We consider a spherical nanocrystal intended as a charge-transport element, whose quasiparticle gap (ionization energy minus electron affinity) must exceed the bulk gap by 1.0 eV. In an effective-mass model with a hard wall and static screening, the shift is the sum of a kinetic confinement energy $K\propto 1/R^2$ and a surface polarization energy $P\propto 1/R$, where $R$ is the radius. The design radius $R_t$ in vacuum is where the black curve meets the dotted line in Figure 1, at 2.6 nm.

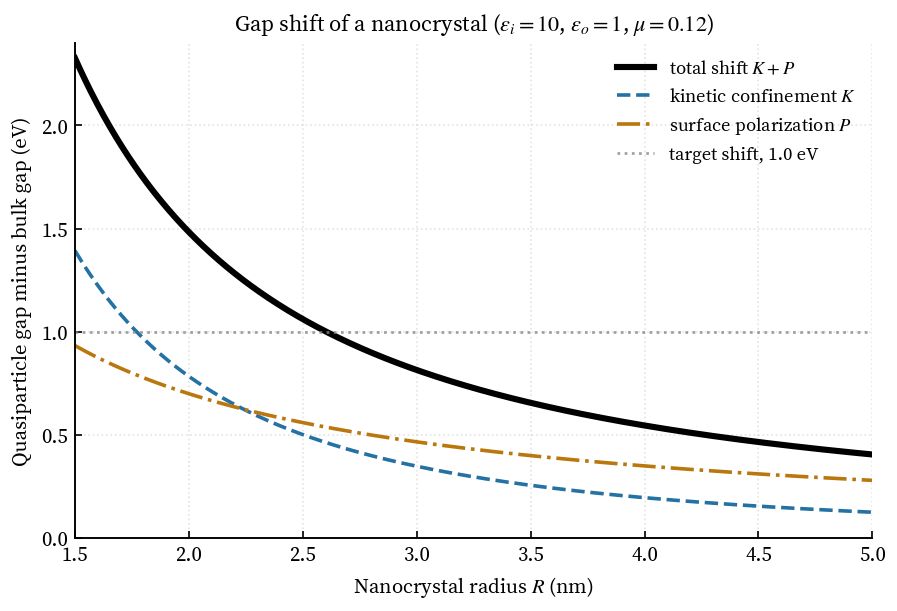

**Figure 1.** Shift of the quasiparticle gap against radius for a model nanocrystal in vacuum, with its kinetic (dashed) and polarization (dash-dotted) parts. Interior and exterior dielectric constants are $\varepsilon_i=10$ and $\varepsilon_o=1$; the reduced electron–hole mass is $\mu=0.12$ electron masses. The dotted line marks the required shift. Polarization is treated to first order and the bands are parabolic.

The design radius lies to the right of the crossing of the two coloured curves, so polarization supplies the larger share of the shift: at $R_t$ we read $K\approx0.46$ eV and $P\approx0.54$ eV. These shares set the size tolerance. A small fractional increase in radius lowers $K$ by twice that fraction and $P$ by once that fraction, so the total falls by $2(0.46)+0.54=1.46$ eV per unit fractional change. Holding the shift within 0.05 eV therefore requires the radius to be controlled to about 3%.

The shares also show what happens when the crystal is embedded. In a matrix with $\varepsilon_o=2$, $K$ is unchanged in this model, while $P$ drops to 0.47 of its vacuum value at every radius. A crystal of radius $R_t$ would then deliver only $0.46+0.47\times0.54\approx0.71$ eV. To restore the target, the crystal must be made smaller. At $R=2.1$ nm the dashed and dash-dotted curves give $0.71+0.47\times0.67\approx1.02$ eV, so for parabolic bands a radius just above 2.1 nm is the choice for this matrix. That point lies to the left of the crossing drawn for vacuum, and kinetic confinement now supplies over two thirds of the shift. The matrix must thus be fixed before the radius is chosen.

So must the band shape. In a two-band model with bulk gap $E_g$, a carrier's confinement energy $E$ follows from its parabolic value $E_0$ through $E(1+E/E_g)=E_0$. For $E_g=1.5$ eV and electron and hole masses of 0.2 and 0.3 electron masses, this lowers $K$ by about 0.06 eV at 2.6 nm and 0.12 eV at 2.1 nm, both beyond the 0.05 eV tolerance. For such a material the radii to choose are 2.5 nm in vacuum and just under 2.0 nm in the matrix. All these radii apply to adding or removing single charges. For an absorption or emission target the curves should not be used, because the electron and hole are then present together and their attraction cancels most of $P$.